Cu₃Sn growth in a Cu-Sn-Cu microbump after the tin is consumed

Problem

A symmetric, planar microbump is aged at 150 °C. At time t₀ no Sn is left, and the layer sequence is Cu / Cu₃Sn / Cu₆Sn₅ / Cu₃Sn / Cu. The thicknesses at t₀ are:

- each Cu₃Sn layer: x₁₀ = 1000 nm
- the central Cu₆Sn₅ layer: w₀ = 4000 nm
- each remaining Cu layer: 5000 nm

The integrated interdiffusion coefficient of Cu₃Sn at this temperature is assumed to be D₁ = 0.2 nm²/s. It is the integral of the interdiffusion coefficient D̃ over the Sn atomic fraction N, across the narrow composition range of Cu₃Sn.

Find (a) the Cu₃Sn and Cu₆Sn₅ thicknesses after a further 500 h, and (b) the time at which Cu₆Sn₅ vanishes.

Model premises: all phases have the same volume Ω per atom. Cu dissolves no Sn. The compounds have Sn fractions N₁ = 1/4 (Cu₃Sn) and N₂ = 5/11 (Cu₆Sn₅), and their composition ranges are neglected in the atom balances. The interfaces stay in local equilibrium, so D₁ is constant.

Solution

Step 1: flux. Within one Cu₃Sn layer of thickness x₁, the Sn flux J towards Cu is uniform. Integrating Fick's law, ΩJ = D̃ dN/dz, with z pointing from Cu to Cu₆Sn₅, gives

ΩJ = D₁/x₁.

By symmetry, no Sn crosses the midplane of Cu₆Sn₅. Its flux is uniform too, so it is zero throughout that layer.

Step 2: interface balances. Let Cu₃Sn advance at speed v_a into Cu and at speed v_b into Cu₆Sn₅. The first interface takes up Sn and the second releases it:

N₁v_a = ΩJ
(N₂ − N₁)v_b = ΩJ

Step 3: growth law. Both advances thicken the layer:

dx₁/dt = v_a + v_b = (D₁/x₁)[1/N₁ + 1/(N₂ − N₁)] = D₁N₂/[N₁(N₂ − N₁)x₁]

Multiplying by x₁ and integrating from t₀ gives

x₁² − x₁₀² = 2D₁N₂(t − t₀)/[N₁(N₂ − N₁)].

Here N₂/[N₁(N₂ − N₁)] = 80/9.

Step 4: part (a). The ageing time is 500 × 3600 s = 1.80 × 10⁶ s, so

x₁² = (1000 nm)² + 2(80/9)(0.2 nm²/s)(1.80 × 10⁶ s) = 7.40 × 10⁶ nm²
x₁ = 2720 nm.

Sn conservation over both halves of the joint gives the Cu₆Sn₅ thickness:

w = w₀ − 2(N₁/N₂)(x₁ − x₁₀) = 2108 nm.

Step 5: part (b). Setting w = 0 gives the final thickness of each Cu₃Sn layer:

x₁f = x₁₀ + N₂w₀/(2N₁) = 1000 nm + (10/11)(4000 nm) = 4636 nm.

The growth law then gives

t_f − t₀ = (x₁f² − x₁₀²)/[2(80/9)D₁] = 5.76 × 10⁶ s = 1601 h.

Step 6: copper check. With equal atomic volumes the total thickness is conserved. Each side therefore consumes

(x₁f − x₁₀) − w₀/2 = 1636 nm of Cu.

This is less than the 5000 nm available, so Cu remains in contact with Cu₃Sn until Cu₆Sn₅ vanishes. The growth law therefore applies from t₀ to t_f under the stated premises.

The plot below shows the layer thicknesses from t₀ until Cu₆Sn₅ vanishes, for D₁ = 0.2 nm²/s and the given thicknesses at t₀. Cu₃Sn grows and Cu₆Sn₅ shrinks ever more slowly, because the flux falls as 1/x₁. When Cu₆Sn₅ reaches zero, 3364 nm of Cu is left on each side.

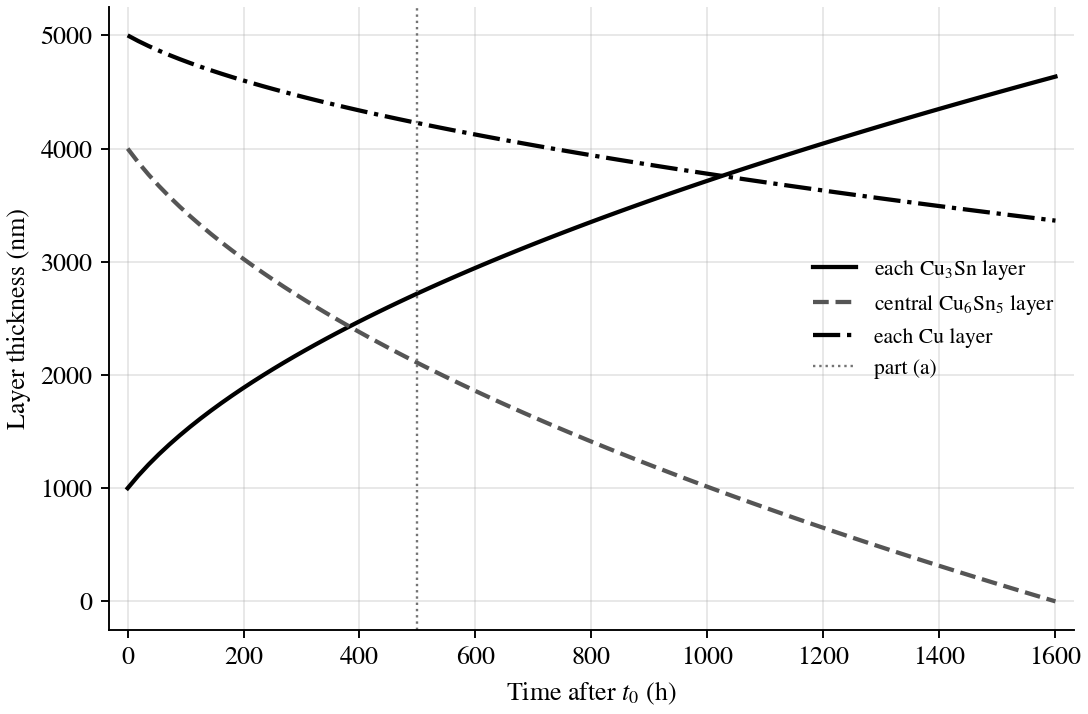

Answer

(a) Each Cu₃Sn layer is 2720 nm thick, and 2108 nm of Cu₆Sn₅ remains. (b) Cu₆Sn₅ vanishes 1601 h after t₀. These are results of the model with the assumed D₁.